# Statistical error of force constants and phonon frequencies

## Premises and conventions

A periodic supercell holds $N$ atoms of equal mass $M$. The index $i=(I,\alpha)$ labels Cartesian direction $\alpha$ of atom $I$ and takes $3N$ values. The Born–Oppenheimer energy $E$ of the cell is a smooth function of the displacements $x_i$ from a stable equilibrium, and the forces are $F_j=-\partial E/\partial x_j$. Subscripts on $E$ denote derivatives at equilibrium, so the force constants are $\Phi_{ij}=E_{ij}=-\partial F_j/\partial x_i$.

The harmonic equation of motion is $M\ddot x=-\Phi x$. A normal mode with real unit vector $e$ and angular frequency $\omega$ therefore obeys

$$\Phi e=ke,\qquad k=e^{T}\Phi e=M\omega^2 . \tag{1}$$

We call $k$ the mode stiffness. Hats mark estimates, and $\langle\cdot\rangle$ is the average over the noise, for which we take three premises.

1. A quantum Monte Carlo run at fixed geometry returns unbiased estimates of $E$ and of its negative gradient $F$.
2. The errors are Gaussian, with standard deviation $\sigma_E$ for the cell energy and $\sigma_F$ for each force component, the same at every geometry. These are standard errors of the run means, serial correlation included, and they fall as $t^{-1/2}$ with the sampling time $t$.
3. Errors of different runs are independent, and so are the errors of different force components within a run.

For independent variables $y_m$ with standard deviations $\sigma_m$ the covariances vanish, so fixed weights $w_m$ give

$$\operatorname{Var}\sum_m w_m y_m=\sum_m w_m^2\sigma_m^2 . \tag{2}$$

Such a sum of Gaussian variables is itself Gaussian.

## Force constants from forces

Displace coordinate $i$ by $\pm u$. The force vanishes at equilibrium, so its Taylor series is

$$F_j(\pm u)=\mp\Phi_{ij}u-\tfrac12E_{iij}u^2\mp\tfrac16E_{iiij}u^3+\dots$$

The even powers cancel in the central difference:

$$\hat\Phi_{ij}=-\frac{\hat F_j(u)-\hat F_j(-u)}{2u},\qquad \langle\hat\Phi_{ij}\rangle=\Phi_{ij}+\tfrac16E_{iiij}u^2+O(u^4). \tag{3}$$

The two forces come from independent runs and carry weights $\mp1/(2u)$. Equation (2) gives the variance $2\sigma_F^2/(4u^2)$, that is,

$$\sigma_\Phi=\frac{\sigma_F}{\sqrt2\,u}. \tag{4}$$

## Force constants from energies

Along the same coordinate,

$$E(\pm u)=E(0)+\tfrac12\Phi_{ii}u^2\pm\tfrac16E_{iii}u^3+\tfrac1{24}E_{iiii}u^4+\dots$$

The odd powers cancel in the sum $E(u)+E(-u)$, so

$$\hat\Phi_{ii}=\frac{\hat E(u)-2\hat E(0)+\hat E(-u)}{u^2},\qquad \langle\hat\Phi_{ii}\rangle=\Phi_{ii}+\tfrac1{12}E_{iiii}u^2+O(u^4). \tag{5}$$

The three independent energies carry weights $(1,-2,1)/u^2$, whose squares add up to $6/u^4$. Hence

$$\sigma_\Phi^{(E)}=\frac{\sqrt6\,\sigma_E}{u^2}. \tag{6}$$

Halving $u$ doubles the error (4) and quadruples the error (6). The $u^2$ terms in (3) and (5) are biases that do not depend on the sampling time. From here on we take the energy surface to be harmonic over the displacements used, so that these biases vanish.

## From matrix elements to a mode stiffness

Applying (3) to all $3N$ coordinates takes $6N$ runs and gives the full matrix $\hat\Phi$. Its errors $\delta\Phi_{ij}=\hat\Phi_{ij}-\Phi_{ij}$ are independent, because different rows come from different runs and the entries of one row come from different force components.

We symmetrise it to $S=(\hat\Phi+\hat\Phi^{T})/2$, which has the same quadratic form. The stiffness along a fixed mode vector is estimated by

$$\hat k=e^{T}Se=\sum_{ij}e_ie_j\hat\Phi_{ij}.$$

By (2) and the normalisation of $e$, its variance is

$$\sigma_k^2=\sigma_\Phi^2\sum_{ij}e_i^2e_j^2=\sigma_\Phi^2 . \tag{7}$$

When symmetry fixes $e$, the estimate $\hat k$ can be formed directly, and (7) holds whether or not the level is degenerate.

When $S$ is diagonalised instead, first-order perturbation theory shifts a nondegenerate eigenvalue by $e^T\delta S\,e$, with $\delta S=S-\Phi$. This shift again has the variance (7). The step requires the norm of $\delta S$ to be small compared with the distance to the neighbouring eigenvalues. The matrix $\delta S$ has $3N$ diagonal entries of variance $\sigma_\Phi^2$ and $3N(3N-1)$ off-diagonal entries of variance $\sigma_\Phi^2/2$. Its root-mean-square Frobenius norm, which we use in this condition, is therefore

$$\eta=\sigma_\Phi\sqrt{3N(3N+1)/2}. \tag{8}$$

### Schemes for a single known mode

Suppose that every atom $J$ moves along one unit vector $\mathbf n$ with a sign $s_J=\pm1$, so that $\mathbf e_J=s_J\mathbf n/\sqrt N$. By (2), the force projected on any unit vector has the error $\sigma_F$.

**One displaced atom.** Choose $s_1=+1$ and let $\Phi_{1J}$ be the $3\times3$ block coupling atoms 1 and $J$. The rows of (1) for atom 1 give $k=\sum_J s_J\,\mathbf n^T\Phi_{1J}\mathbf n$. Two runs with atom 1 moved by $\pm u\mathbf n$ supply all $N$ terms, each with an independent error $\sigma_\Phi$. Thus

$$\sigma_k=\sqrt N\,\sigma_\Phi . \tag{9}$$

**Frozen phonon.** The displacement $x=Qe$ with $Q=\pm\sqrt N\,u$ moves every atom by $u$. Along this line $E=E(0)+kQ^2/2$ and $e^TF=-kQ$. Equations (4) and (6) then apply with $u$ replaced by $\sqrt N\,u$:

$$\sigma_k=\frac{\sigma_F}{\sqrt{2N}\,u}\quad\text{(forces)},\qquad \sigma_k=\frac{\sqrt6\,\sigma_E}{Nu^2}\quad\text{(energies)}. \tag{10}$$

The two errors are equal when $\sigma_E=\sigma_Fu\sqrt{N/12}$.

## From stiffness to frequency

For $k>0$ write $\hat k=k(1+\varepsilon\xi)$, where $\xi$ is a standard normal variable and $\varepsilon=\sigma_k/(M\omega^2)$. The estimated frequency is

$$\hat\omega=\sqrt{\hat k/M}=\omega\sqrt{1+\varepsilon\xi}.$$

It is imaginary when $\xi<-1/\varepsilon$, which has the probability $\tfrac12\operatorname{erfc}[1/(\sqrt2\,\varepsilon)]$. This probability vanishes faster than any power of $\varepsilon$, so for $\varepsilon\ll1$ we may expand the root:

$$\hat\omega=\omega\left(1+\tfrac12\varepsilon\xi-\tfrac18\varepsilon^2\xi^2+\dots\right).$$

With $\langle\xi\rangle=0$ and $\langle\xi^2\rangle=1$, the mean is shifted by $-\omega\varepsilon^2/8$ to leading order. The linear term gives the standard deviation $\omega\varepsilon/2$:

$$\boxed{\sigma_\omega=\frac{\sigma_k}{2M\omega},\qquad \frac{\sigma_\omega}{\omega}=\frac{\sigma_k}{2M\omega^2}} \tag{11}$$

For the full matrix, (7) turns this into $\sigma_\omega=\sigma_\Phi/(2M\omega)$.

In each scheme $\sigma_k$ is independent of $\omega$, so the softest mode has the largest absolute and relative error. At fixed $u$ we have $\sigma_k\propto t^{-1/2}$. A prescribed absolute error then needs $t\propto\omega^{-2}$, and a prescribed relative error needs $t\propto\omega^{-4}$.

## Acoustic modes at Γ

A rigid translation leaves $E$ unchanged, so $\sum_JF_{J\beta}=0$ at every geometry. Differentiating with respect to $x_{I\alpha}$ gives the acoustic sum rule

$$\sum_J\Phi_{I\alpha,J\beta}=0 . \tag{12}$$

Let $\tau_\beta$ be the unit vector with the entry $1/\sqrt N$ in direction $\beta$ on every atom. Equation (12) states that $\Phi\tau_\beta=0$. These three modes have $k=0$, so the expansion in $\varepsilon$ does not apply to them.

The independent errors of the full matrix violate (12). Take $\eta$ to be small compared with the lowest nonzero stiffness. Degenerate first-order perturbation theory then gives the three values of $M\hat\omega^2$ as the eigenvalues of

$$A_{\alpha\beta}=\tau_\alpha^T\,\delta S\,\tau_\beta=\frac1{2N}\sum_{IJ}\left(\delta\Phi_{I\alpha,J\beta}+\delta\Phi_{I\beta,J\alpha}\right).$$

A diagonal entry is a sum of $N^2$ independent errors with weight $1/N$, so its variance is $\sigma_\Phi^2$. An off-diagonal entry is a sum of $2N^2$ independent errors with weight $1/(2N)$, so its variance is $\sigma_\Phi^2/2$. The squared eigenvalues add up to $\operatorname{tr}A^2$, whose mean is

$$\langle\operatorname{tr}A^2\rangle=3\sigma_\Phi^2+6\cdot\tfrac12\sigma_\Phi^2=6\sigma_\Phi^2 .$$

The mean square per mode is $2\sigma_\Phi^2$. Averaging over the noise and the three modes, we obtain the size of the spurious frequencies:

$$\boxed{\omega_\Gamma\equiv\langle|\hat\omega|^4\rangle^{1/4}=2^{1/4}\sqrt{\frac{\sigma_\Phi}{M}}} \tag{13}$$

Since $A$ and $-A$ are equally probable, at this order half of these frequencies are imaginary on average. Equation (13) falls as $t^{-1/4}$, so halving $\omega_\Gamma$ by sampling takes 16 times as long.

The projector $P=1-\sum_\beta\tau_\beta\tau_\beta^T$ restores the sum rule, because $P\tau_\beta=0$ implies $PSP\,\tau_\beta=0$. A mode with $k\neq0$ is orthogonal to the translations, since $\Phi$ is symmetric. It therefore has $Pe=e$ and $e^TPSPe=\hat k$. Replacing $S$ by $PSP$ sets the three acoustic frequencies to zero and leaves $\hat k$ and its error unchanged for every other mode.

## Illustration: the transverse acoustic mode of Si at X

Take the cubic cell of the diamond structure, with lattice constant $a$ and $N$ = 8 atoms. The X point $\mathbf q=(2\pi/a)(0,0,1)$ is commensurate with it. The atoms lie in four (001) planes, numbered 0 to 3, at heights $0$, $a/4$, $a/2$ and $3a/4$. Bonds along $[111]$ and $[\bar1\bar11]$ join planes 0–1 and 2–3. Bonds along $[1\bar11]$ and $[\bar111]$ join planes 1–2 and 3–0.

The mirror planes $(110)$ and $(1\bar10)$ decouple the polarisation $\mathbf n=(1,1,0)/\sqrt2$ from the other two. At this wave vector the remaining space is spanned by the plane signs $(+,+,-,-)$ and $(+,-,-,+)$. These patterns have opposite parity under inversion through the midpoint of a 0–1 bond, so each is an eigenvector of $\Phi$. In the first, neighbouring planes move against each other across bonds perpendicular to $\mathbf n$, and no bond is stretched to first order. This is the transverse acoustic (TA) pattern, and it has the form required for (9) and (10).

We quote frequencies as wave numbers $\tilde\nu=\omega/(2\pi c)$ and use $M$ = 28.0855 amu and $u$ = 0.05 Å. The model has an assumed TA wave number of 150 cm⁻¹, taken to be the lowest nonzero level of the cell. Its assumed noise levels are $\sigma_F$ = 2 meV/Å and $\sigma_E$ = 1 meV per cell. The results below belong to this model.

Equation (1) gives $k$ = 2.32 eV/Å², and (11) gives the last column of the table.

| Scheme | Runs | $\sigma_k$ (meV/Å²) | $\varepsilon$ | $\sigma_{\tilde\nu}$ (cm⁻¹) |
|---|---|---|---|---|
| Full matrix, (7) | 48 | 28.3 | 0.012 | 0.91 |
| One displaced atom, (9) | 2 | 80 | 0.034 | 2.6 |
| Frozen phonon, forces, (10) | 2 | 10 | 0.0043 | 0.32 |
| Frozen phonon, energies, (10) | 3 | 122 | 0.053 | 4.0 |

The frozen phonon with forces has the smallest error. To match it, the energies would need $\sigma_E$ = 0.082 meV per cell.

For comparison, give the zone-centre optical mode of the model the compiled Si value of 517 cm⁻¹ (Ioffe Institute, 300 K). Its error from the full matrix is 0.26 cm⁻¹. The relative error of the TA mode is 11.9 times that of the optical mode, so the TA mode needs 141 times the sampling to reach the same relative precision.

The step from stiffness to frequency, (11), makes the relative error fall as $\tilde\nu^{-2}$, as the plot shows for the four schemes of the table at fixed $N$ = 8, $u$ = 0.05 Å, $\sigma_F$ = 2 meV/Å and $\sigma_E$ = 1 meV. The lines are parallel on the logarithmic axes because $\sigma_k$ does not depend on the frequency, so the schemes keep their order for every mode to which they apply. At the marked TA wave number the error ranges from 0.22% for the frozen phonon with forces to 2.6% for the frozen phonon with energies.

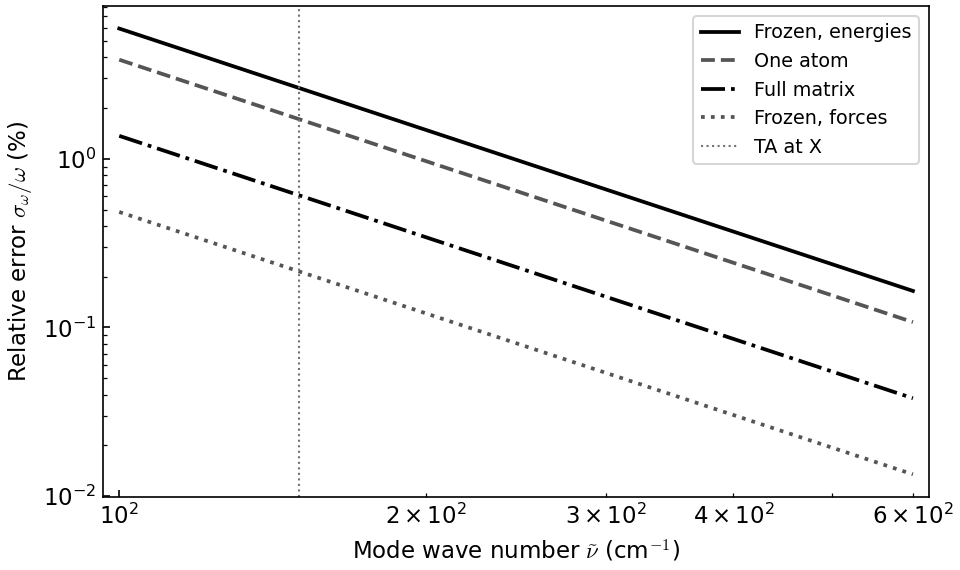

For the full matrix, (8) gives $\eta/k$ = 0.21. The first-order result (13) puts the spurious acoustic wave numbers at Γ at 19.7 cm⁻¹, which is 21.6 times the error of the TA mode at X from the same data. Projection with $P$ sets them to zero and leaves the TA error at 0.91 cm⁻¹.